# How far down can you trust linear screening?

A gated electron sheet with a band gap cannot hold a negative electron density. Suppose that remote charges impose a cosine modulation of amplitude $a$ and period $\lambda$ on a mean density $\bar n$. Linear screening then gives $\bar n+s$, with $s=a\cos(2\pi x/\lambda)$. The exact curves solve the electrostatics of a classical, low-temperature electron fluid with the constraint $n\ge0$.

In panel (a), the sheet at $\bar n=1.2a$ is occupied everywhere and has no edge. For the two lower mean densities, read where the solid curve reaches zero, and where its dashed partner crosses zero.

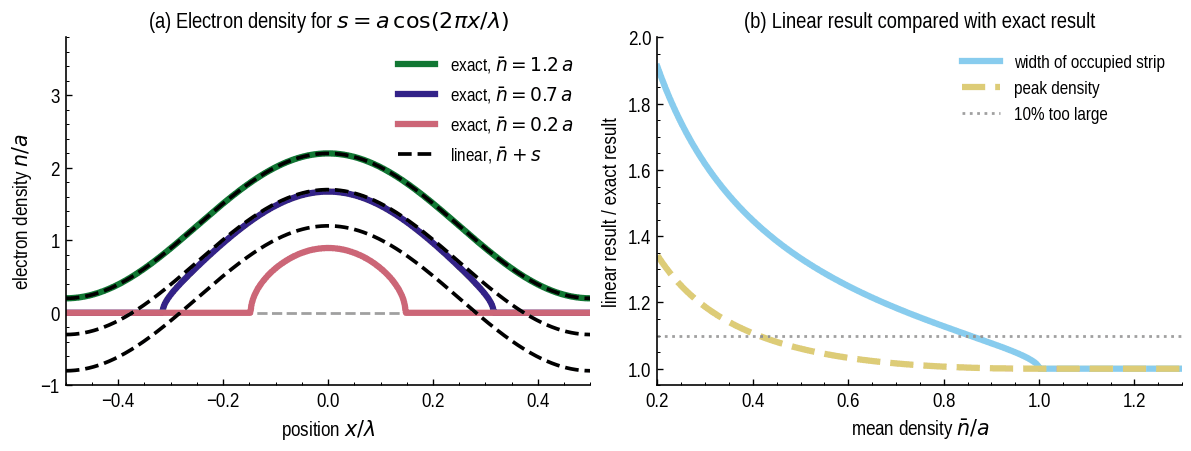

## Readings from panel (a)

Edges are good to about 0.01, peaks to about 0.05. The empty strip is what remains of one period outside the two edges; for the linear curve it is the strip of negative density.

| | $\bar n=0.7a$, exact | $\bar n=0.7a$, linear | $\bar n=0.2a$, exact | $\bar n=0.2a$, linear |
|---|---:|---:|---:|---:|
| edge, $\lvert x\rvert/\lambda$ | 0.32 | 0.37 | 0.15 | 0.28 |
| empty strip, width$/\lambda$ | 0.36 | 0.26 | 0.70 | 0.44 |
| peak, $n/a$ | 1.7 | 1.7 | 0.9 | 1.2 |

## The gap goes wrong first

At $\bar n=0.7a$ the peaks agree within the reading error, yet the linear empty strip has only about 0.7 of its true width. Moving closer to $\bar n=a$ hardly improves that ratio. If $g$ is the width of the empty strip divided by $\lambda$, the edges obey

$$\sin^2\!\left(\frac{\pi g}{2}\right)=
\begin{cases}
1-\bar n/a & \text{exact}\\[2pt]
\tfrac12\,(1-\bar n/a) & \text{linear}
\end{cases}$$

For a narrow gap the sine equals its argument, so the linear width is too small by a factor $\sqrt2$, however narrow the gap. The blue curve in panel (b) still reaches 1 at $\bar n=a$, because it compares *occupied* widths: a vanishing gap contributes a vanishing error to a strip that fills nearly the whole period. It arrives at a corner, since both gaps open as $\sqrt{1-\bar n/a}$.

The range of the linear formula therefore depends on the quantity wanted:

- **Whole profile:** exact for $\bar n\ge a$.
- **Peak density:** at most 10% too large down to $\bar n\approx0.4a$.
- **Occupied width:** at most 10% too large down to the density where the blue curve meets the dotted line, roughly twice the limit for the peak.
- **Empty width:** at least 29% too small everywhere in $0<\bar n<a$. Just below $a$, multiplying the linear width by $\sqrt2$ repairs it.

An electron passing from one occupied strip to the next must cross the empty one, so a transport estimate needs the last entry, even where the peak looks perfect. These limits belong to a single cosine; a random charge distribution needs its own calculation.